PROBLEM

Al₂O₃ is deposited in cycles on flat graphite, and its areal mass m (mass per projected substrate area) is recorded against the cycle number n. In the model, point nuclei are placed at random and independently before the first cycle, with an assumed density N = 4 × 10¹¹ cm⁻². No nuclei form later. Each nucleus grows as a hemisphere of radius r = g n, with an assumed g = 0.1 nm per cycle. Where hemispheres overlap, the shared volume counts once. The oxide has an assumed uniform density ρ = 3000 kg m⁻³. Treat n as continuous.

(a) Find m(n).
(b) Find where m(n) is steepest, and its slope there.
(c) Find the cycle number n₀ at which that tangent meets m = 0.
(d) Find the true asymptotic delay, and compare the lines with the mass at n = 500 cycles.

SOLUTION, AS MARGIN COMMENTS

(a) Where does the overlap go?
Do not add up hemispheres; ask whether a point is empty. A point at height z < r is empty if no nucleus lies within the lateral distance √(r² − z²) of its foot. For independent random nuclei this has the Poisson probability exp[−πN(r² − z²)]. The oxide volume per area is therefore

h = ∫₀^r {1 − exp[−πN(r² − z²)]} dz.

Put x = √(πN) g n and define the Dawson function D(x) = exp(−x²) ∫₀^x exp(t²) dt. Then

h = g n − D(x)/√(πN),  m = ρh.

Here √(πN) = 0.112 nm⁻¹, so x = (0.0112 per cycle) · n.

(b) Why is there one steepest point?
Write H = √(πN) h = x − D. Differentiating D gives D′ = 1 − 2xD, hence

H′ = 2xD,  H″ = 2[x − (2x² − 1)D].

For x ≤ 1/√2, x > 0, both contributions to H″ are nonnegative and the first is positive, so the slope rises. For x > 1/√2, write H″ = 2(2x² − 1) exp(−x²) G, with

G = x exp(x²)/(2x² − 1) − ∫₀^x exp(t²) dt,
G′ = −2 exp(x²)/(2x² − 1)².

G starts at +∞ and falls strictly. Since G′ → −∞, G becomes negative and has one zero, x*. The slope rises up to x* and falls after it, so the inflection tangent is the steepest one. The root of x = (2x² − 1)D(x) is x* = 1.502.

In cycles and mass:

n* = x*/(√(πN) g) = 134.0 cycles,
m(n*) = ρ(x* − D(x*))/√(πN) = 28.75 mg m⁻²,
dm/dn at n* = 2x*D(x*) ρg = 0.3854 mg m⁻² per cycle.

The last value is 1.285 times ρg = 0.300 mg m⁻² per cycle.

(c) Where does the constant come from?
The tangent meets the axis at x₀ = x* − H(x*)/H′(x*). The inflection condition gives D(x*) = x*/(2x*² − 1). Insert it:

H(x*) = 2x*(x*² − 1)/(2x*² − 1),
H′(x*) = 2x*²/(2x*² − 1),
H(x*)/H′(x*) = x* − 1/x*.

Thus x₀ = 1/x*, and

n₀ = 1/(√π x* g √N) = 0.376/(g √N).

With 1/√N = 15.8 nm and g = 0.1 nm per cycle, n₀ = 59.4 cycles. The density ρ cancels, because it multiplies both the mass and the slope.

Is the positive intercept evidence of waiting?
No. Growth in this model starts at n = 0. The curve starts at zero mass and bends upward until n*, so its tangent at n* must cross the axis at a positive n.

(d) What is the true delay?
Measure the lag behind the line m = ρg n as

n − m/(ρg) = D(x)/(√(πN) g).

To find its limit, compare ∫₀^x exp(t²) dt with exp(x²)/(2x). The ratio of their derivatives is 1/[1 − 1/(2x²)], which tends to 1. By l'Hôpital's rule 2xD → 1, so D → 0. The lag vanishes as 1/(2πN g² n), and the asymptotic delay is zero.

The plot below shows m(n) for N = 4 × 10¹¹ cm⁻², g = 0.1 nm per cycle and ρ = 3000 kg m⁻³, with its asymptote ρg n, its steepest tangent and the line ρg(n − n₀), which treats n₀ as a real delay. The tangent touches the curve at n* and meets m = 0 at n₀ = 59.4 cycles, yet the curve itself rises from n = 0 and approaches the undelayed asymptote from below. The delayed line stays beneath the curve throughout.

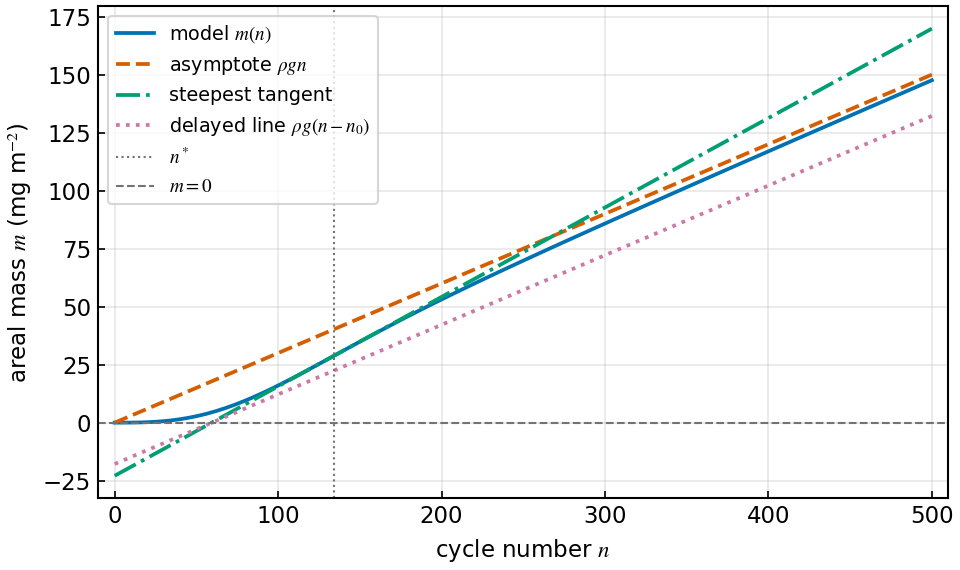

At n = 500 cycles:

model mass: 147.6 mg m⁻²
asymptote, ρg n: 150.0 mg m⁻²
line delayed by n₀, ρg(n − n₀): 132.2 mg m⁻²
steepest tangent, extended: 169.8 mg m⁻²

The remaining lag is 8.09 cycles, less than n₀. Reading n₀ as a real delay and then using the late slope ρg underestimates the mass by 15.4 mg m⁻². Extending the steepest tangent overestimates it by 22.2 mg m⁻².

ANSWER

m(n) = ρ[g n − D(√(πN) g n)/√(πN)]. The steepest tangent, at 134.0 cycles, gives an apparent incubation of 59.4 cycles; the true asymptotic delay is zero.